# Appendix: Donor exchange oscillations from six-valley interference

## Premises and conventions

Two identical donors A and B occupy sites $\mathbf R_A$ and $\mathbf R_B$ of one sublattice of silicon. Their separation $\mathbf R=\mathbf R_B-\mathbf R_A=(X,Y,Z)$ is then a vector of the face-centred cubic Bravais lattice with cubic lattice parameter $a$. The components refer to the cubic axes. Each donor binds one electron. The following premises define the model.

1. The conduction band has six minima at $\mathbf k_\mu=\pm k_0\hat x,\ \pm k_0\hat y,\ \pm k_0\hat z$, with $0<k_0<2\pi/a$.
2. The one-electron state of donor $P$ (A or B) is
$$\psi_P(\mathbf r)=F(|\mathbf r-\mathbf R_P|)\sum_{\mu=1}^{6}\alpha_\mu\,u_\mu(\mathbf r)\,e^{i\mathbf k_\mu\cdot(\mathbf r-\mathbf R_P)},\qquad |\alpha_\mu|^2=\tfrac16 .$$
The envelope $F$ is real, isotropic, normalised and the same in all valleys. The lattice-periodic functions $u_\mu$ have a cell average of $|u_\mu|^2$ equal to 1.
3. Envelopes and Coulomb potentials are smooth on the lattice scale, so Fourier components of Bloch-function products with nonzero wave vector are dropped from all integrals.
4. The kinetic energy acts on the envelope with one isotropic mass $m^*$. All charges interact through $C/r$ with $C=e^2/(4\pi\varepsilon_0\varepsilon)$. The short-range part of each donor potential selects the equal weights and enters the pair Hamiltonian in no other way.
5. The pair is described in the Heitler–London basis, with one electron on each donor.

The exchange energy is $J=E_T-E_S$, the triplet energy minus the singlet energy. It corresponds to the spin Hamiltonian $J\,\mathbf S_A\cdot\mathbf S_B$ with dimensionless spins, apart from a constant.

## Valley differences and the reciprocal lattice

The reciprocal lattice vectors are $\mathbf G=(2\pi/a)(h,k,l)$, with $h,k,l$ all even or all odd. For $\mu\neq\nu$ the difference $\mathbf k_\mu-\mathbf k_\nu$ has at least one zero component. If it were a reciprocal lattice vector, its indices would therefore all be even, and each nonzero component would have magnitude at least $4\pi/a$. The nonzero components have magnitude $2k_0$ for opposite valleys and $k_0$ for perpendicular ones. Both are below $4\pi/a$, which gives

$$\mathbf k_\mu-\mathbf k_\nu\ \text{is a reciprocal lattice vector if and only if}\ \mu=\nu. \tag{1}$$

## Products of donor states

The product $\psi_A^*\psi_B$ contains the terms

$$\alpha_\mu^*\alpha_\nu\,u_\mu^*u_\nu\,e^{i(\mathbf k_\nu-\mathbf k_\mu)\cdot\mathbf r}\,e^{i\mathbf k_\mu\cdot\mathbf R_A-i\mathbf k_\nu\cdot\mathbf R_B}\,F_AF_B ,$$

where $F_P=F(|\mathbf r-\mathbf R_P|)$. Since $u_\mu^*u_\nu$ is lattice periodic, the Bloch factor has Fourier components at the wave vectors $\mathbf G+\mathbf k_\nu-\mathbf k_\mu$. By (1), a component at zero wave vector requires $\mu=\nu$ and $\mathbf G=0$. Its coefficient is then the cell average of $|u_\mu|^2$, which is 1. Premise 3 leaves

$$\psi_A^*\psi_B\ \to\ f(\mathbf R)\,F_AF_B,\qquad f(\mathbf R)=\frac16\sum_\mu e^{-i\mathbf k_\mu\cdot\mathbf R}. \tag{2}$$

Opposite valleys add to cosines:

$$f(\mathbf R)=\frac{\cos k_0X+\cos k_0Y+\cos k_0Z}{3}. \tag{3}$$

Thus $f$ is real and $f^2\le1$. The product $\psi_B^*\psi_A$ gives the same factor, whereas $|\psi_A|^2\to F_A^2$ and $|\psi_B|^2\to F_B^2$ carry no valley phase. The phases of the $\alpha_\mu$ cancel because both donors have the same coefficients.

## Singlet–triplet splitting

The two spatial basis functions are $\psi_A(1)\psi_B(2)$ and $\psi_B(1)\psi_A(2)$. Let $D$ be the diagonal element of the pair Hamiltonian $H$, $M$ its off-diagonal element, and $S=\langle\psi_A|\psi_B\rangle$. The overlap of the two basis functions is $S^2$. Antisymmetry of the full state pairs the symmetric combination with the singlet and the antisymmetric one with the triplet:

$$E_S=\frac{D+M}{1+S^2},\qquad E_T=\frac{D-M}{1-S^2}.$$

Subtraction over the common denominator gives

$$J=\frac{(D-M)(1+S^2)-(D+M)(1-S^2)}{1-S^4}=\frac{2\,(DS^2-M)}{1-S^4}. \tag{4}$$

Let $s$, $D_{\rm env}$ and $M_{\rm env}$ be the corresponding quantities computed with the envelopes alone. The valley factors follow from (2):

- The overlap is $S=fs$.
- The diagonal element contains the densities $|\psi_A|^2$ and $|\psi_B|^2$, so $D=D_{\rm env}$.
- Every term of $M$ contains one transfer product $\psi_A^*\psi_B$ for electron 1 and one product $\psi_B^*\psi_A$ for electron 2. This holds for the kinetic, attractive and repulsive terms, and for the constant donor–donor repulsion. Hence $M=f^2M_{\rm env}$.

With the envelope exchange defined by

$$J_{\rm env}=\frac{2\,(D_{\rm env}s^2-M_{\rm env})}{1-s^4}, \tag{5}$$

equation (4) becomes

$$J=f^2J_{\rm env}\,\frac{1-s^4}{1-f^4s^4}. \tag{6}$$

The last fraction increases with $f^2$ from $1-s^4$ at $f^2=0$ to 1 at $f^2=1$. Replacing it by 1 therefore changes $J$ by a relative amount of order $s^4$ at most. To leading order in the overlap,

$$\boxed{J(\mathbf R)=J_{\rm env}(R)\left[\frac{\cos k_0X+\cos k_0Y+\cos k_0Z}{3}\right]^2} \tag{7}$$

The square can also be written as the double sum $\frac1{36}\sum_{\mu\nu}\cos[(\mathbf k_\mu-\mathbf k_\nu)\cdot\mathbf R]$, which displays the interference of valley pairs.

## Averages over lattice positions

Consider an average over Bravais vectors $\mathbf R$ in a large three-dimensional block, with $J_{\rm env}$ held at a common value. The average of $e^{i\mathbf q\cdot\mathbf R}$ is a product of three geometric sums divided by their numbers of terms. As the block grows, it tends to 1 if $\mathbf q$ is a reciprocal lattice vector and to 0 otherwise. By (1), the six terms with $\mu=\nu$ survive in the double sum:

$$\langle f^2\rangle=\frac{6}{36}=\frac16,\qquad \langle J\rangle=\frac{J_{\rm env}}6. \tag{8}$$

An average restricted to the [110] line has a different value. On this line $X=Y=na/2$ and $Z=0$, with integer $n$. Writing $k_0=\kappa\,2\pi/a$ gives $k_0X=\pi\kappa n$ and

$$f^2=\frac{(1+2\cos\pi\kappa n)^2}{9}=\frac{3+4\cos\pi\kappa n+2\cos2\pi\kappa n}{9}. \tag{9}$$

For $0<\kappa<1$ both cosines average to zero over $n$, so the line average is $1/3$. It exceeds $1/6$ because six terms of the double sum with $\mu\neq\nu$ also equal 1 everywhere on the line: two from the pair of $z$ valleys, since $Z=0$, and four from the pairs of $x$ and $y$ valleys of equal sign, since $X=Y$.

## Envelope exchange for hydrogenic donors

A specific envelope is needed for an energy. Take $F(r)=e^{-r/b}/\sqrt{\pi b^3}$, the ground state of the isotropic donor with $b=4\pi\varepsilon_0\varepsilon\hbar^2/(m^*e^2)$. Lengths are measured in $b$ and energies in $E_b=C/b$. The one-donor energy is then $-1/2$, and the scaled separation is $\rho=R/b$.

Applying the one-donor equations in $H$ gives

$$D_{\rm env}=-1+\frac1\rho-2U+V,\qquad M_{\rm env}=s^2\left(-1+\frac1\rho\right)-2sA+K .$$

Here $U$ is the attraction of the density $F_A^2$ to donor B, $V$ the repulsion of $F_A^2$ and $F_B^2$, $A$ the integral of $F_AF_B/r_A$, with $r_A$ the distance from donor A, and $K$ the self-repulsion integral of $F_AF_B$. The constant terms cancel in (5):

$$\frac{J_{\rm env}}{E_b}=\frac{2\left[s^2(V-2U)+2sA-K\right]}{1-s^4}. \tag{10}$$

In spheroidal coordinates $\xi=(r_A+r_B)/\rho$ and $\eta=(r_A-r_B)/\rho$, the product $F_AF_B$ is $e^{-\rho\xi}/\pi$ and the volume element is $(\rho^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. Integration over $\varphi$ and $\eta$ leaves

$$s=\frac{\rho^3}{4}\int_1^\infty e^{-\rho\xi}\left(2\xi^2-\frac23\right)d\xi=e^{-\rho}\left(1+\rho+\frac{\rho^2}3\right),$$
$$A=\rho^2\int_1^\infty \xi e^{-\rho\xi}\,d\xi=e^{-\rho}(1+\rho).$$

Gauss's law for the spherical density $F_A^2$ gives $U$, and averaging this potential over $F_B^2$ gives $V$:

$$U=\frac1\rho-e^{-2\rho}\left(1+\frac1\rho\right),\qquad V=\frac1\rho-e^{-2\rho}\left(\frac1\rho+\frac{11}8+\frac{3\rho}4+\frac{\rho^2}6\right).$$

For these 1s functions, $K$ is Sugiura's integral. With $\bar s=e^{\rho}(1-\rho+\rho^2/3)$, Euler's constant $\gamma$ and the exponential integral Ei,

$$\begin{aligned}K=\frac15\Big\{&e^{-2\rho}\Big(\frac{25}8-\frac{23\rho}4-3\rho^2-\frac{\rho^3}3\Big)\\&+\frac6\rho\big[s^2(\gamma+\ln\rho)+\bar s^2\,{\rm Ei}(-4\rho)-2s\bar s\,{\rm Ei}(-2\rho)\big]\Big\}.\end{aligned}$$

## Illustration: a P pair separated by 15 nm along [110]

The separation is $R=$ 15 nm. The model assumes that it spans $n=$ 39 steps of length $a/\sqrt2$, which sets $a=\sqrt2R/n=$ 0.544 nm. It also assumes $\kappa=$ 0.85 and an isotropic envelope radius $b=$ 2 nm. The static dielectric constant is $\varepsilon=$ 11.7, a compiled value for Si at 300 K (Ioffe Institute), used here as the fixed screening parameter of the model.

These inputs give $\rho=$ 7.50, $E_b=$ 61.5 meV and $s=$ 0.0151. The relative correction bounded by $s^4=$ 5.16 × 10⁻⁸ lies below one part in a million, so (7) applies at the printed precision. The valley phase is $\pi\kappa n$, with cosine −0.891, and (3) gives $f=$ −0.261.

Moving donor B by one step along [110], with $a$, $\kappa$, $b$ and $\varepsilon$ unchanged, gives the neighbouring rows of the table.

| Steps | $R$ (nm) | $J_{\rm env}$ (meV) | $f^2$ | $J$ (meV) |
|---|---|---|---|---|
| $n-1$ | 14.6 | 0.00628 | 0.526 | 0.00330 |
| $n$ | 15 | 0.00453 | 0.0679 | 3.08 × 10⁻⁴ |
| $n+1$ | 15.4 | 0.00326 | 1 | 0.00326 |

For the pair at 15 nm the model exchange is $J=$ 3.08 × 10⁻⁴ meV, or $J/h=$ 7.44 × 10⁷ s$^{-1}$. One step outward lowers $J_{\rm env}$ but multiplies $J$ by 10.6, because the valley phases come closer to alignment.

The exchange energy $J$ at successive lattice positions along [110] is plotted against the separation $R$, together with the envelope exchange $J_{\rm env}$, for fixed $a=$ 0.544 nm, $\kappa=$ 0.85, $b=$ 2 nm and $\varepsilon=$ 11.7. The envelope exchange falls smoothly with $R$, whereas $J$ jumps up and down from one lattice step to the next. The points never rise above the curve, and the one at $R=$ 15.4 nm lies on it because $f^2=1$ there.

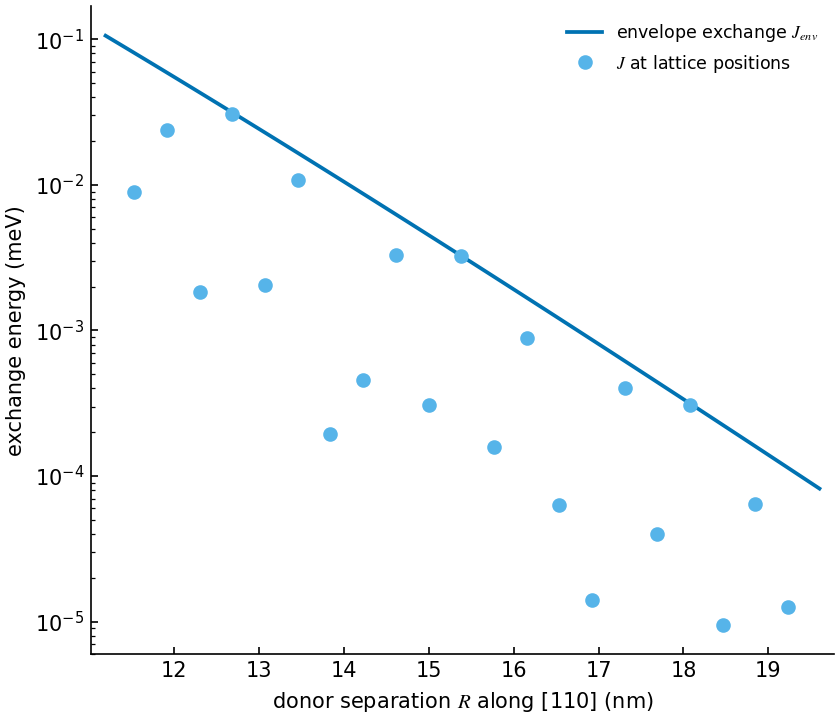

